# Angular velocity in Euler angles and the distance between orientations

The orientation of a rigid nonlinear molecule is a point of the rotation group SO(3), and its classical rotational partition function contains an integral over that group. We derive the angular velocity, the distance between orientations and the volume element from two-by-two matrices. We then use them to solve a three-mass model of SO₂ in closed form.

## 1. Conventions

Rotations are active and right-handed. The matrix $R$ takes the components of a vector in the body frame to its components in the space frame. The Euler angles follow the $zyz$ convention,

$$R=R_z(\alpha)\,R_y(\beta)\,R_z(\gamma),\qquad 0\le\alpha,\gamma<2\pi,\quad 0\le\beta\le\pi .$$

Angles in formulas are in radians, and a dot denotes a time derivative. The angular velocity in space components, $\boldsymbol\omega_s$, is defined by $\dot{\mathbf r}=\boldsymbol\omega_s\times\mathbf r$ for every point $\mathbf r$ fixed in the body. Its body components are $\boldsymbol\omega_b=R^{T}\boldsymbol\omega_s=(\omega_x,\omega_y,\omega_z)$.

## 2. The two-level model

Rotations about different axes do not in general commute, so matrices that reproduce their products need at least two rows. We take the two levels of a spin 1/2, with the Pauli matrices

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad \sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

To each real vector $\mathbf v$ we assign the matrix $\hat v=-i\,\mathbf v\cdot\boldsymbol\sigma$. A scalar added to a matrix stands for that multiple of the unit matrix. Multiplying out the Pauli matrices gives the quaternion product rule,

$$\hat u\,\hat v=-\mathbf u\cdot\mathbf v+\widehat{\mathbf u\times\mathbf v}. \tag{1}$$

A rotation by $\theta$ about the unit vector $\mathbf n$ is represented by the unit quaternion

$$q=\cos\frac\theta2+\hat n\sin\frac\theta2=q_0-i\,(q_1\sigma_x+q_2\sigma_y+q_3\sigma_z).$$

The four real components obey $q_0^2+q_1^2+q_2^2+q_3^2=1$. These matrices are unitary with determinant 1 and form the group SU(2). They act on vectors through $q\,\hat v\,q^\dagger=\widehat{R\mathbf v}$, and expanding with (1) gives the rotation formula

$$R\mathbf v=\mathbf v\cos\theta+(\mathbf n\times\mathbf v)\sin\theta+\mathbf n\,(\mathbf n\cdot\mathbf v)(1-\cos\theta). \tag{2}$$

The action is quadratic in $q$, so $q$ and $-q$ describe the same orientation. Multiplying the three Euler factors, $q=q_z(\alpha)\,q_y(\beta)\,q_z(\gamma)$, gives

$$\begin{aligned}q_0&=\cos\frac\beta2\cos\frac{\alpha+\gamma}2, & q_1&=-\sin\frac\beta2\sin\frac{\alpha-\gamma}2,\\ q_2&=\sin\frac\beta2\cos\frac{\alpha-\gamma}2, & q_3&=\cos\frac\beta2\sin\frac{\alpha+\gamma}2 .\end{aligned} \tag{3}$$

## 3. Angular velocity

Differentiating $qq^\dagger=1$ shows that $\dot q q^\dagger$ is anti-Hermitian, and $\det q=1$ makes it traceless. It therefore equals $\hat w/2$ for some real vector $\mathbf w$. A point with fixed body coordinates $\mathbf r_b$ has $\hat r=q\,\hat r_b\,q^\dagger$, and by (1)

$$\frac{d\hat r}{dt}=\tfrac12\,(\hat w\hat r-\hat r\hat w)=\widehat{\mathbf w\times\mathbf r}.$$

This identifies $\mathbf w$ with $\boldsymbol\omega_s$. Since $\hat\omega_s=q\,\hat\omega_b\,q^\dagger$, the equation of motion is

$$\boxed{\;\dot q=\tfrac12\,\hat\omega_s\,q=\tfrac12\,q\,\hat\omega_b\;} \tag{4}$$

Space components multiply from the left and body components from the right.

Now apply the product rule to the three Euler factors in $\hat\omega_b=2q^\dagger\dot q$. Each factor contributes its rate times its axis, turned back by the factors that stand to its right:

$$\boldsymbol\omega_b=\dot\alpha\,R_z(-\gamma)R_y(-\beta)\,\mathbf e_z+\dot\beta\,R_z(-\gamma)\,\mathbf e_y+\dot\gamma\,\mathbf e_z .$$

With $R_y(-\beta)\mathbf e_z=(-\sin\beta,0,\cos\beta)$ and $R_z(-\gamma)\mathbf e_y=(\sin\gamma,\cos\gamma,0)$, the components are

$$\boxed{\;\begin{aligned}\omega_x&=-\dot\alpha\sin\beta\cos\gamma+\dot\beta\sin\gamma\\ \omega_y&=\dot\alpha\sin\beta\sin\gamma+\dot\beta\cos\gamma\\ \omega_z&=\dot\alpha\cos\beta+\dot\gamma\end{aligned}\;} \tag{5}$$

Multiplication by $R$ gives the space components,

$$\boldsymbol\omega_s=\bigl(-\dot\beta\sin\alpha+\dot\gamma\sin\beta\cos\alpha,\;\;\dot\beta\cos\alpha+\dot\gamma\sin\beta\sin\alpha,\;\;\dot\alpha+\dot\gamma\cos\beta\bigr).$$

Collect the angles in $\xi=(\alpha,\beta,\gamma)$ and write (5) as $\boldsymbol\omega_b=E\dot\xi$, where

$$E=\begin{pmatrix}-\sin\beta\cos\gamma&\sin\gamma&0\\ \sin\beta\sin\gamma&\cos\gamma&0\\ \cos\beta&0&1\end{pmatrix},\qquad \det E=-\sin\beta .$$

At $\beta=0$ and $\beta=\pi$ the determinant vanishes, so the Euler rates cannot be recovered from the angular velocity there. Equation (4) is linear in $q$ and stays regular at those orientations.

## 4. The invariant metric

Define the length of a small step as the angle turned, $ds=|\boldsymbol\omega_b|\,dt$. When the three lines of (5) are squared and added, the $\dot\alpha\dot\beta$ terms cancel and $\gamma$ drops out:

$$\boxed{\;ds^2=d\alpha^2+d\beta^2+d\gamma^2+2\cos\beta\,d\alpha\,d\gamma\;} \tag{6}$$

The cross term carries the scalar product of the first and third rotation axes, which is $\cos\beta$. From (4) we also have $\dot q^\dagger\dot q=|\boldsymbol\omega_b|^2/4$, so

$$ds^2=2\operatorname{tr}(dq^\dagger dq)=4\,(dq_0^2+dq_1^2+dq_2^2+dq_3^2). \tag{7}$$

A change of the space frame and of the body frame replaces $q$ by $aqb$, with fixed unit quaternions $a$ and $b$. Both cancel in the trace, so the metric is invariant under both changes.

As an example, take $\beta$ = 60° and $\alpha=\gamma$ = 90°, with rates $\dot\alpha,\dot\beta,\dot\gamma$ of 1, 2 and 3 rad/s. The body components are (2, 0.866, 3.50) rad/s and the space components are (−2, 2.60, 2.50) rad/s. Both vectors have the length 4.12 rad/s, which is also $ds/dt$ from (6).

### The shortest path

The rotation that relates two orientations $A$ and $B$ is $q_A^\dagger q_B$. By (1), its scalar part is the four-component dot product $q_A\cdot q_B$. Choose the sign of $q_B$ so that this product is not negative. The relative rotation angle $\theta$ then lies between 0 and $\pi$.

By invariance we may move $A$ to the identity. Along any path from there, write $q=\cos(\psi/2)+\hat n\sin(\psi/2)$ with $0\le\psi\le2\pi$. Because $\mathbf n\cdot d\mathbf n=0$, equation (7) becomes

$$ds^2=d\psi^2+4\sin^2\frac\psi2\,|d\mathbf n|^2\;\ge\;d\psi^2 . \tag{8}$$

The path ends at $q_A^\dagger q_B$ or at its negative, that is, at $\psi=\theta$ or $\psi=2\pi-\theta$. In either case its length is at least $\theta$. A turn through $\theta$ about a fixed axis has $d\mathbf n=0$ and attains this bound. The geodesic distance, meaning the length of the shortest path, is therefore the relative rotation angle:

$$\boxed{\;d(A,B)=\theta=2\arccos|q_A\cdot q_B|\;} \tag{9}$$

### Two pairs of orientations

Take $A=(0,\beta_0,0)$ and the two targets $B_\pm=(\varphi,\beta_0,\pm\varphi)$, with $\beta_0$ = 60° and $\varphi$ = 90°. For a target $(\alpha,\beta_0,\gamma)$, equation (3) gives

$$q_A\cdot q_B=\cos^2\frac{\beta_0}2\cos\frac{\alpha+\gamma}2+\sin^2\frac{\beta_0}2\cos\frac{\alpha-\gamma}2 .$$

We compare two paths, each with a parameter $\tau$ running from 0 to 1. The first ramps the Euler angles linearly, and by (6) its length is $\varphi\sqrt{2\pm2\cos\beta_0}$.

The second is the fixed-axis turn. It follows the great circle through $q_A$ and $q_B$, which is $(1-\tau)q_A+\tau q_B$ scaled to unit length. For $\varphi=\pi/2$, inverting (3) gives its Euler angles:

$$\alpha=\pm\gamma=\frac\pi4+\arctan(2\tau-1),\qquad \tan\frac\beta2=\tan\frac{\beta_0}2\,\bigl[\tau^2+(1-\tau)^2\bigr]^{\mp1/2}.$$

Its length follows by numerical integration of (6).

| Quantity | $A$ to $B_+$ | $A$ to $B_-$ |
|---|---|---|
| $q_A\cdot q_B$ | 0.250 | 0.750 |
| Relative angle from (9) | 151.0° | 82.8° |
| Length of the fixed-axis turn | 151.0° | 82.8° |
| Length of the linear ramp | 155.9° | 90.0° |

The fixed-axis length equals the relative angle, and the linear ramp is longer in both cases. Dropping the cross term from (6) would assign 127.3° to both ramps. For $B_+$ that is less than the shortest distance, so it cannot be the length of any path between these orientations.

The path length from $A$ to $B_\pm$ is plotted against $\varphi$ at fixed $\beta_0$ = 60°, for the shortest path (9) and for the linear ramp. At small $\varphi$ each ramp is almost as short as the fixed-axis turn, while the length without the cross term is too small for $B_+$ and too large for $B_-$. The distance to $B_+$ reaches the largest possible value, a half turn, at $\varphi$ = 109.5°, where $q_A\cdot q_B$ changes sign; beyond that point, turning the other way is shorter and the distance falls, although the ramp keeps growing.

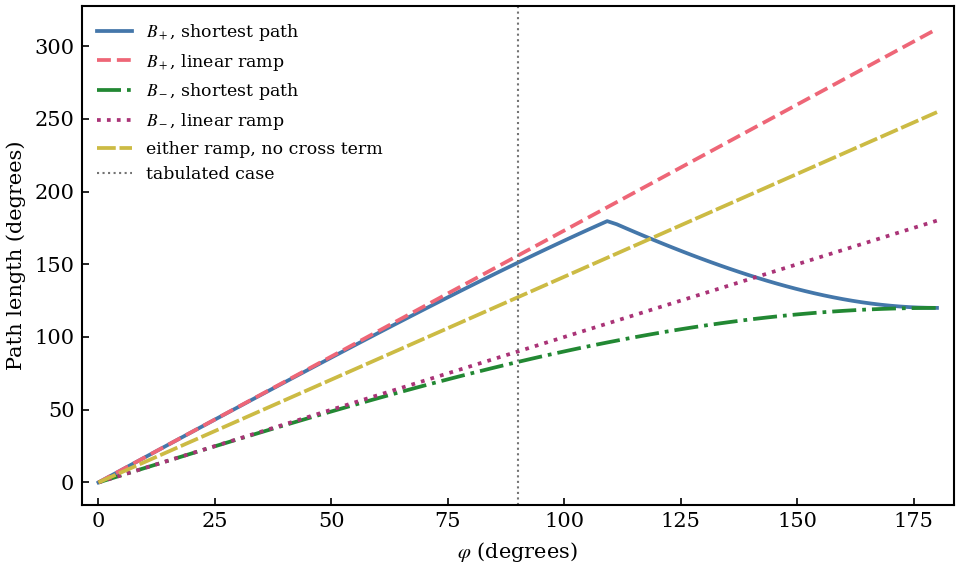

### The volume of the group

The coefficient matrix of (6) is $E^TE$. The square root of its determinant gives the invariant volume element and the total volume:

$$dV=\sin\beta\,d\alpha\,d\beta\,d\gamma,\qquad V=8\pi^2 . \tag{10}$$

Equation (8) gives a second route. For $0<\psi<\pi$, the orientations at distance $\psi$ from a reference form a sphere of area $16\pi\sin^2(\psi/2)$, so the volume within a distance $\theta\le\pi$ is

$$V(\theta)=\int_0^\theta16\pi\sin^2\frac\psi2\,d\psi=8\pi\,(\theta-\sin\theta). \tag{11}$$

At $\theta=\pi$ this covers the whole group and returns $8\pi^2$.

## 5. A three-mass model of SO₂

Two point masses are unmoved by a turn about the line joining them. Three masses that do not lie on a line are thus the smallest rigid body that needs all three Euler angles.

Take a sulfur atom of mass $M$ = 32 amu and two identical oxygen atoms of mass $m$ = 16 amu. The model has an assumed bond length $\ell$ = 1.4 Å and an assumed bond angle $2\chi$ = 120°, and the numbers below belong to this model. Its premises are rigid bonds, no external field and classical statistics, with one state per phase-space volume $h^3$. Translation and nuclear spin are not counted.

Put the centre of mass at the origin, the atoms in the body $xz$ plane and the bisector along $z$. The sulfur atom then sits at $z=2m\ell\cos\chi/(M+2m)$. The oxygen atoms sit at $x=\pm\ell\sin\chi$ and $z=-M\ell\cos\chi/(M+2m)$. Each atom moves with speed $|\boldsymbol\omega_b\times\mathbf r_b|$, and the kinetic energies add up to

$$K=\tfrac12\,(I_x\omega_x^2+I_y\omega_y^2+I_z\omega_z^2),$$

$$I_x=\frac{2mM}{M+2m}\,\ell^2\cos^2\chi,\qquad I_z=2m\ell^2\sin^2\chi,\qquad I_y=I_x+I_z .$$

With $M=2m$ and $\chi=\pi/3$, we have $I_x=m\ell^2/4$ and $I_x:I_y:I_z=1:7:6$.

### The partition function

The half turn $\gamma\to\gamma+\pi$ exchanges the two oxygen atoms. The full range of Euler angles therefore counts each configuration twice, and we divide by the symmetry number $n_{\rm sym}=2$. With $p=\partial K/\partial\dot\xi$ the three canonical momenta, the partition function at temperature $T$ is

$$Z=\frac1{n_{\rm sym}h^3}\int d^3\xi\,d^3p\;e^{-K/k_BT}.$$

Introduce the body angular momenta $L_k=I_k\omega_k$. The chain rule and (5) give $p=E^T\mathbf L$, so at fixed angles

$$d^3p=|\det E|\,d^3L=\sin\beta\,d^3L .$$

The phase-space element is therefore $dV\,d^3L$, with the invariant volume element (10). The energy $K=\sum_kL_k^2/2I_k$ no longer contains the angles, and each $L_k$ gives a Gaussian integral equal to $\sqrt{2\pi I_kk_BT}$. Hence

$$\boxed{\;Z=\frac{8\pi^2}{n_{\rm sym}\,\lambda_x\lambda_y\lambda_z},\qquad \lambda_k=\frac{h}{\sqrt{2\pi I_kk_BT}}\;} \tag{12}$$

Thus $Z$ is the volume of distinct orientations divided by the product of three thermal angles $\lambda_k$. For the moments of this model it reduces to

$$Z=4\pi^2\sqrt{42}\,\left(\frac{\pi m\ell^2k_BT}{2h^2}\right)^{3/2}.$$

At $T$ = 300 K the ingredients are:

| Body axis | $I_k$ (amu Å²) | $\lambda_k$ (rad) |
|---|---|---|
| $x$, parallel to the O–O line | 7.84 | 0.360 |
| $y$, normal to the plane | 54.88 | 0.136 |
| $z$, along the bisector | 47.04 | 0.147 |

They give $Z$ = 5480. Since $Z\propto T^{3/2}$, the value at 600 K is 1.55 × 10⁴. Omitting $\sin\beta$ from the angular integral would replace $8\pi^2$ by $4\pi^3$ and make $Z$ too large by the factor $\pi/2$.

### Thermal motion measured with the metric

The Gaussian weights give $\langle\omega_k^2\rangle=k_BT/I_k$. The mean square speed through the space of orientations is then

$$\left\langle\left(\frac{ds}{dt}\right)^2\right\rangle=k_BT\left(\frac1{I_x}+\frac1{I_y}+\frac1{I_z}\right),$$

whose square root is 6.45 × 10¹² rad/s at 300 K.

Integrating out the momenta leaves the probability $dV/8\pi^2$ for the orientation, independent of temperature and moments of inertia. A reference configuration corresponds to two orientations a distance $\pi$ apart, so balls of radius $\theta<\pi/2$ around them do not overlap. By (11), the probability of finding the molecule within a rotation angle $\theta$ of the reference is $2(\theta-\sin\theta)/\pi$. For $\theta$ = 30° it is 1.50 percent.

## 6. Comparison with the general statement

**Any spin.** Let $J_x,J_y,J_z$ be the angular momentum matrices of spin $j>0$ in units of $\hbar$, and let $D=e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}$. Their commutation relations give $D\,(\mathbf v\cdot\mathbf J)\,D^\dagger=(R\mathbf v)\cdot\mathbf J$. The product rule of Section 3 then yields

$$\dot D=-i\,D\,(\boldsymbol\omega_b\cdot\mathbf J),$$

with the same components (5). The tensor $\operatorname{tr}(J_kJ_l)$ is unchanged by rotations and is therefore a multiple of $\delta_{kl}$. Summing the squared eigenvalues of $J_z$ fixes that multiple as $j(j+1)(2j+1)/3$, so

$$ds^2=\frac{3}{j(j+1)(2j+1)}\operatorname{tr}(dD^\dagger dD).$$

For $j=1/2$, where $\mathbf J=\boldsymbol\sigma/2$ and $D=q$, these two equations are (4) and (7). The two-level model thus gives the same angular velocity and the same metric as every higher spin.

For $j=1$ in a Cartesian basis, $D=R$ and $ds^2=\tfrac12\operatorname{tr}(dR^TdR)$. The trace of (2) gives the distance from $\operatorname{tr}(R_A^TR_B)=1+2\cos\theta$. For the targets $B_+$ and $B_-$ the traces are −0.750 and 1.25, which return the angles 151.0° and 82.8° found with the two-by-two matrices.

**Any rigid nonlinear molecule.** In principal axes, the kinetic energy of any number of rigidly joined masses has the form used in Section 5. Under the same premises, (12) holds with that molecule's moments and symmetry number.

The kinetic energy defines a metric of its own, $\sum_k I_k\omega_k^2\,dt^2$, with coefficient matrix $E^T\operatorname{diag}(I_x,I_y,I_z)\,E$. It is a multiple of (6) when the three moments are equal, which is not the case for the ratios $1:7:6$. For any three positive moments, its volume element is $\sqrt{I_xI_yI_z}\,dV$. The shape of the molecule therefore enters $Z$ through $\sqrt{I_xI_yI_z}/n_{\rm sym}$, while the factor $8\pi^2$ is the volume of SO(3) in the invariant metric.